EKMAN-LIMITED SWIRL IN A FINITE MELT DRIVEN BY A ROTATING MAGNETIC FIELD
Solution key, 30 marks

QUESTION

An electrically conducting melt fills a closed upright cylinder of radius R and height H, with H comparable to R. A horizontal magnetic field of constant magnitude B turns about the cylinder axis at angular frequency ω. Find the angular velocity Ω of the core when laminar Ekman pumping at the two ends limits the swirl. Evaluate it for a field of 1 mT turning at 20 Hz.

PREMISES AND CONVENTIONS

Cylindrical coordinates are (r, θ, z), with the end plates at z = 0 and z = H. The velocity components are u (radial), v (azimuthal) and w (axial). The melt has constant density ρ, kinematic viscosity ν and electrical conductivity σ. SI units are used, and B is the magnitude of the rotating field vector.

(P1) The end plates are stationary and ideally conducting. The side wall is stationary and insulating.

(P2) The field induced by the currents is small beside the applied field: μ₀σωR² ≪ 1.

(P3) The core turns slowly beside the field: Ω ≪ ω.

(P4) The mean flow is steady, axisymmetric, laminar and isothermal.

(P5) The viscous length δ = √(ν/Ω) is small beside H.

(P6) Away from the side wall, the end layers have the similarity form derived in Part 3. A layer at the side wall carries the radial outflow of the core to the end layers. The result describes the core inside that side layer.

PART 1. THE MAGNETIC FORCE [6 marks]

The applied field follows from an axial vector potential,

A = B r sin(θ − ωt).

Its components are

B_r = (1/r) ∂A/∂θ = B cos(θ − ωt),
B_θ = −∂A/∂r = −B sin(θ − ωt).

This is a horizontal vector of length B that turns in the direction of increasing θ. The induced electric field is axial:

E_z = −∂A/∂t = ωBr cos(θ − ωt).

At an ideally conducting plate the tangential electric field and the normal alternating magnetic field must vanish. Here E is normal to the plates and B is tangential to them, so both conditions hold and no electrostatic potential is needed. The axial current enters one plate and returns through the other.

In a rigidly rotating core with v = Ωr, the axial part of u × B is −vB_r = −ΩrB cos(θ − ωt). Ohm's law then gives

j_z = σ(ω − Ω)Br cos(θ − ωt).

The azimuthal force density is j_z B_r. The mean of cos² over a period is 1/2, so

⟨f_θ⟩ = ½σ(ω − Ω)B²r.

By P3 this becomes

⟨f_θ⟩ = ½σωB²r.   (1)

The alternating remainder must also be examined. With Ω dropped beside ω, the radial force is −j_z B_θ, and the two alternating components are

f_r = ½σωB²r sin 2(θ − ωt),
f_θ − ⟨f_θ⟩ = ½σωB²r cos 2(θ − ωt).

Both are components of the gradient of

χ = ¼σωB²r² sin 2(θ − ωt).

In an incompressible melt with rigid walls, a pressure equal to χ balances this force and no motion results from it. The driving force that remains is (1).

PART 2. THE CORE [5 marks]

The force (1) is proportional to r, so a core in rigid rotation is sought: v = Ωr. Its steady azimuthal momentum equation is

u ∂v/∂r + w ∂v/∂z + uv/r = ⟨f_θ⟩/ρ + viscous term.

The viscous term ν(∇²v − v/r²) vanishes for v = Ωr. The left side equals uΩ + 0 + uΩ = 2Ωu. Hence

2Ωu = σωB²r/(2ρ).

The radial velocity is therefore

u = αr, with α = σωB²/(4ρΩ).   (2)

This has a direct meaning. A ring of melt that moves outward in rigid rotation needs angular momentum, and the magnetic torque supplies it.

Continuity, (1/r) ∂(ru)/∂r + ∂w/∂z = 0, gives ∂w/∂z = −2α. By symmetry about mid-height,

w = α(H − 2z).   (3)

Melt thus enters the core from both ends and leaves it radially.

The other two momentum equations fix the pressure:

−(1/ρ) ∂p/∂r = (α² − Ω²)r,
−(1/ρ) ∂p/∂z = −2α·α(H − 2z).

The first right side depends on r alone and the second on z alone, so one pressure field satisfies both. Equations (2) and (3) therefore solve the core equations for any Ω. The end layers must supply the missing relation.

PART 3. THE END LAYERS [7 marks]

Consider the plate at z = 0. The melt at the plate is at rest, while the core above it imposes the radial pressure gradient. To leading order in α/Ω this is −(1/ρ) ∂p/∂r = −Ω²r. Slow melt near the plate lacks the centrifugal acceleration that balances this gradient, and it is pushed inward.

Let ζ = z/δ, with δ = √(ν/Ω), and write

u = ΩrF(ζ),  v = ΩrG(ζ),  w = √(νΩ) W(ζ).

Primes denote derivatives with respect to ζ. Substitution into continuity and into the radial and azimuthal momentum equations gives

W′ = −2F,   (4)
F² + WF′ − G² + 1 = F″,   (5)
2FG + WG′ = G″.   (6)

The factor Ω²r has cancelled from (5) and (6). The boundary conditions are

F(0) = G(0) = W(0) = 0,  F(∞) = 0,  G(∞) = 1.

Neither the equations nor the conditions contain r, Ω, ν, H or B. The steady solution that meets P6 therefore delivers a pure number

k = W(∞) = −2 ∫₀^∞ F dζ,

which is positive for net inward flow. The layer expels melt into the core at the speed

w_E = k√(νΩ).   (7)

For the numerical work the pumping coefficient is assumed to be k = 1.35. The scaling law does not depend on this choice.

Two omissions in the layer equations need justification, and Part 4 will supply the relation α = kΩδ/H that settles them.

First, the magnetic force per unit mass is 2αΩr, while the retained terms are of order Ω²r. The ratio is 2α/Ω = 2kδ/H, which is small by P5.

Second, the core has u = αr, whereas the layer solution uses F(∞) = 0. The mismatch in F is α/Ω = kδ/H, again small. The pressure correction is the square of this ratio.

PART 4. MATCHING AND RESULT [5 marks]

As δ/H tends to zero, the core fills the height H. The lower layer supplies w = +k√(νΩ) at its edge, and by reflection the upper layer supplies w = −k√(νΩ). Equation (3) gives w = αH at the lower edge, so

αH = k√(νΩ), or α = kΩδ/H.   (8)

The same relation follows from a volume balance. Through a cylindrical surface of radius r, the core discharges 2πrH·αr. The two end layers feed the core below that radius with 2·πr²·k√(νΩ). Equating the two gives (8).

Insert α from (2):

σωB²H/(4ρΩ) = k√ν Ω^(1/2).

Multiply by Ω and divide by k√ν:

Ω^(3/2) = σωB²H/(4kρ√ν).

Both sides are positive, so raising them to the power 2/3 gives the result:

Ω = (4k)^(−2/3) [σωB²H/(ρ√ν)]^(2/3).   (9)

Since k is a pure number,

Ω ~ [σωB²H/(ρ√ν)]^(2/3).

Units: σB²/ρ has the unit s⁻¹, ω has s⁻¹ and H/√ν has s^(1/2). The bracket has s^(−3/2), and its power 2/3 has s⁻¹, as required.

Equation (9) gives Ω ∝ B^(4/3) at fixed ω, H and melt properties. Doubling the field multiplies the core rotation by 2.52. At fixed B the rotation grows as ω^(2/3) and as H^(2/3), and it falls with viscosity as ν^(−1/3).

PART 5. CHECKS ON THE DERIVATION [4 marks]

(a) Angular momentum. Take a control cylinder of radius r that spans the full height. The magnetic torque on it is

∫₀^r (½σωB²s)·s·2πsH ds = (π/4)σωB²Hr⁴.

It must equal the friction torque on the two plates plus the net outflow of angular momentum. Let J = ∫₀^∞ FG dζ and use the common factor M = πρ√ν Ω^(3/2) r⁴. The contributions are

friction on both plates: M G′(0),
outflow through the core: 2πραΩHr⁴ = 2kM,
flow through both end layers: 4JM.

Integrate (6) from 0 to ∞. Integration by parts with (4) turns the left side into 4J + k, and the right side is −G′(0). Hence G′(0) + 4J = −k, and the three contributions add up to

M(−k + 2k) = kM.

Setting kM equal to the magnetic torque gives

kρ√ν Ω^(3/2) = ¼σωB²H,

which is (9) again. Plate friction and transport toward the side layer both enter this balance.

(b) Magnetic braking of the secondary flow. A velocity u across the field produces a force per unit mass of order σB²u/ρ. In the end layers it competes with terms of order Ωu. From (2) and (8) the ratio is

σB²/(ρΩ) = 4α/ω = 4k(δ/H)(Ω/ω).

It is a product of two small ratios and the number 4k, so P3 and P5 justify its omission.

(c) The role of H comparable to R. Melt in the core moves outward on the time scale 1/α = H/(k√(νΩ)). Viscous diffusion across the radius takes a time of order R²/ν. The ratio of the first time to the second is

(1/k)(δ/H)(H/R)².

For H comparable to R, it is small by P5. The secondary flow then renews the core before viscosity can carry the influence of the side wall across it.

PART 6. NUMERICAL ILLUSTRATION [3 marks]

Take a model semiconductor melt in a cylinder with H = 20 mm and R = 20 mm. Its assumed properties are

σ = 1.2 × 10⁶ S m⁻¹,
ρ = 2500 kg m⁻³,
ν = 3 × 10⁻⁷ m² s⁻¹.

The field has B = 1 mT and frequency 20 Hz, so

ω = 2π × 20 s⁻¹ = 126 rad s⁻¹.

The scaling group is

[σωB²H/(ρ√ν)]^(2/3) = 1.69 s⁻¹.

The prefactor is (4k)^(−2/3) = 0.325. Equation (9) then gives

Ω = 0.550 rad s⁻¹.

One turn of the core takes 2π/Ω = 11.4 s. The end layers pump melt into the core at k√(νΩ) = 0.548 mm s⁻¹.

The matching condition αH = k√(νΩ) of Part 4 is shown in the figure as the crossing of two axial speeds plotted against Ω: the inflow αH that the core needs by (2), and the speed k√(νΩ) that each end layer supplies, with H, ω, k and the melt properties held at the values above. The needed speed falls with Ω while the supplied speed rises, so they meet at a single rotation rate, 0.550 rad s⁻¹ for B = 1 mT. Doubling the field raises the core's demand and moves the crossing to 1.39 rad s⁻¹.

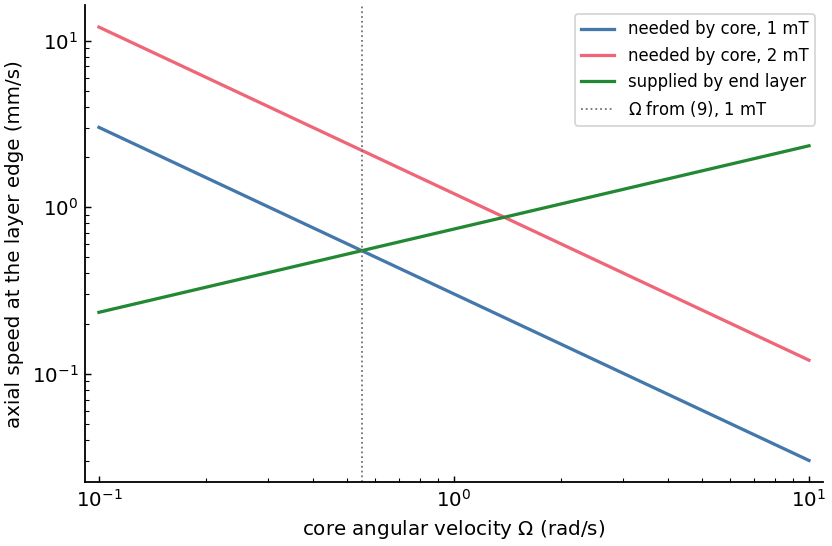

The small ratios in the premises are

Ω/ω = 0.00438,
δ/H = 0.0369, with δ = 0.739 mm,
μ₀σωR² = 0.0758.

The first is below 1/100, the second below 1/20 and the third below 1/10. With laminar flow taken as a premise, the core of this model melt turns at 0.550 rad s⁻¹.